The manuscript concludes from this figure that the depletion formula for a p-i-n junction should be used with the voltage reduced by $2V_t$, where $V_t = kT/q \approx 0.026$ V is the thermal voltage at 300 K. The conclusion may well be right, but the figure alone doesn't establish it. One further set of calculations would.

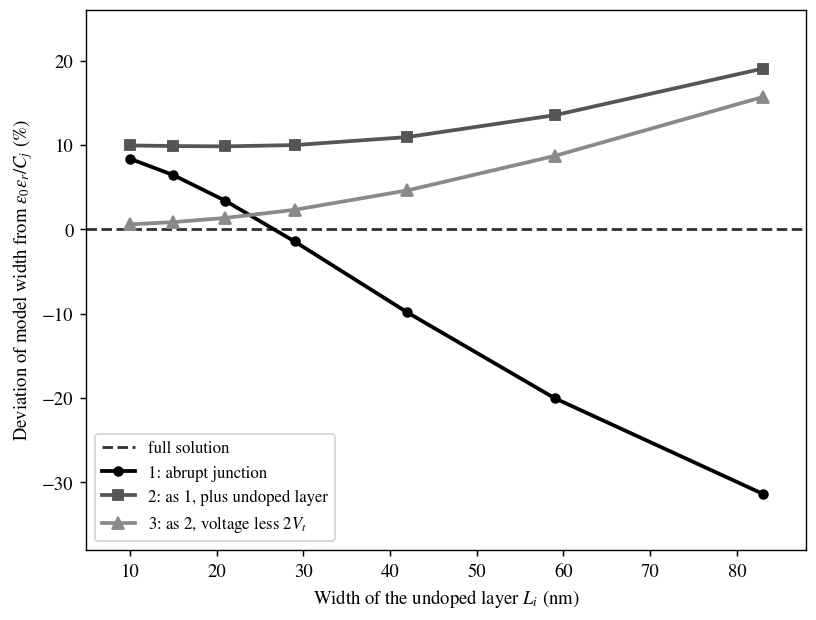

The dashed line stands for a numerical solution of Poisson's equation, with no current flowing, for a germanium-like junction with an undoped layer of width $L_i$ between its p and n sides. Its capacitance per area $C_j$ defines an electrical width $\varepsilon_0\varepsilon_r/C_j$. Each curve shows by how much a simple formula overestimates (above the line) or underestimates (below it) that width. All points share one forward bias, 0.18 V, which leaves a potential drop $U = 0.308$ V across the junction.

**The black curve: what one agreement is worth.** Model 1 ignores the undoped layer and gives the same width everywhere:

$$W_1=\sqrt{\frac{2\varepsilon_0\varepsilon_r U}{qN}}\approx 58.5\ \text{nm},\qquad N=\frac{N_aN_d}{N_a+N_d},$$

with $N_a$ and $N_d$ the doping densities of the two sides. The curve slopes downwards because the true width grows while $W_1$ stays put. Find where it crosses the dashed line and read off $L_i$. There the formula gives the correct width for a junction whose undoped layer it doesn't contain. A model can therefore hit the right number at one setting without holding the right physics. What counts is how its error behaves when something is varied.

**The dark grey curve: an error with a pattern.** Model 2 puts the layer in, through $W_2=\sqrt{W_1^2+L_i^2}$. Follow the first four squares. The layer nearly triples in width, yet the error hardly moves. The dependence on $L_i$ has been dealt with over this range, and what remains is an almost constant excess of about 10 %.

**The light grey curve: a proposed cause.** Model 3 replaces $U$ by $U-2V_t$ and leaves the rest of model 2 alone. There is a sound reason for this. Carriers don't stop at a sharp depletion edge; they tail off into the depleted region and cancel part of the dopant charge there. In an ordinary abrupt junction this acts like a loss of about $V_t$ at each of the two edges. The size is right too:

$$\sqrt{\frac{0.308}{0.308-0.052}}\approx 1.10.$$

At the thin end, the triangles duly lie close to zero. This is the evidence on which the authors rely.

**Where the argument falls short.** Consider a rival with no physics in it: take model 2 and divide its width by 1.10. At the thin end it also lands on the dashed line. At $L_i = 42$ nm the square stands at about +11 %, so the rival's error is

$$\frac{1.11}{1.10}-1\approx 1\ \%.$$

At 83 nm the square stands at about +19 %, and the rival is left with

$$\frac{1.19}{1.10}-1\approx 8\ \%.$$

Now read the triangles at these two widths. The arbitrary factor does better at both. If closeness to the dashed line were the test, the authors would have to prefer it to their own correction.

I don't propose the factor as an explanation. But in a measured version of this plot, a wrong value for the diode's area would produce just such a factor, and a reader must be able to rule it out. At a single voltage, subtracting a fixed amount from $U$ and dividing the width by a fixed number look alike wherever the layer is thin.

Nor does the wide end settle the matter against $2V_t$. At 83 nm, model 3 gives a total width of about 99 nm, so only 16 nm of depletion is left for the doped sides: roughly 10 nm on the p side and 5 nm on the n side. The carrier tails extend over a Debye length, which is about 10 nm and 7 nm there. The depleted strips are no thicker than their own blurred edges, so a correction designed for thick strips can't be expected to hold.

**What would be needed.** Keep the layer at 10 nm, where the strips are thicker than the tails, and vary the bias. The two explanations then part company. With 1 V in reverse, the drop becomes $U = 0.308+0.18+1 = 1.488$ V. If a fixed $2V_t$ is missing, the error of model 2 should shrink to about

$$\sqrt{\frac{1.488}{1.488-0.052}}-1\approx 2\ \%.$$

If a constant factor is at work, the error should stay at 10 %. The gap between these predictions is easily large enough to see on the present vertical scale.

I ask the authors to add this calculation at several biases, plotting the error of model 2 against $U$. Until then, the text should say that subtracting $2V_t$ is *consistent with* the full solution for thin undoped layers at this one bias.

The calculation behind this took 0.08 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
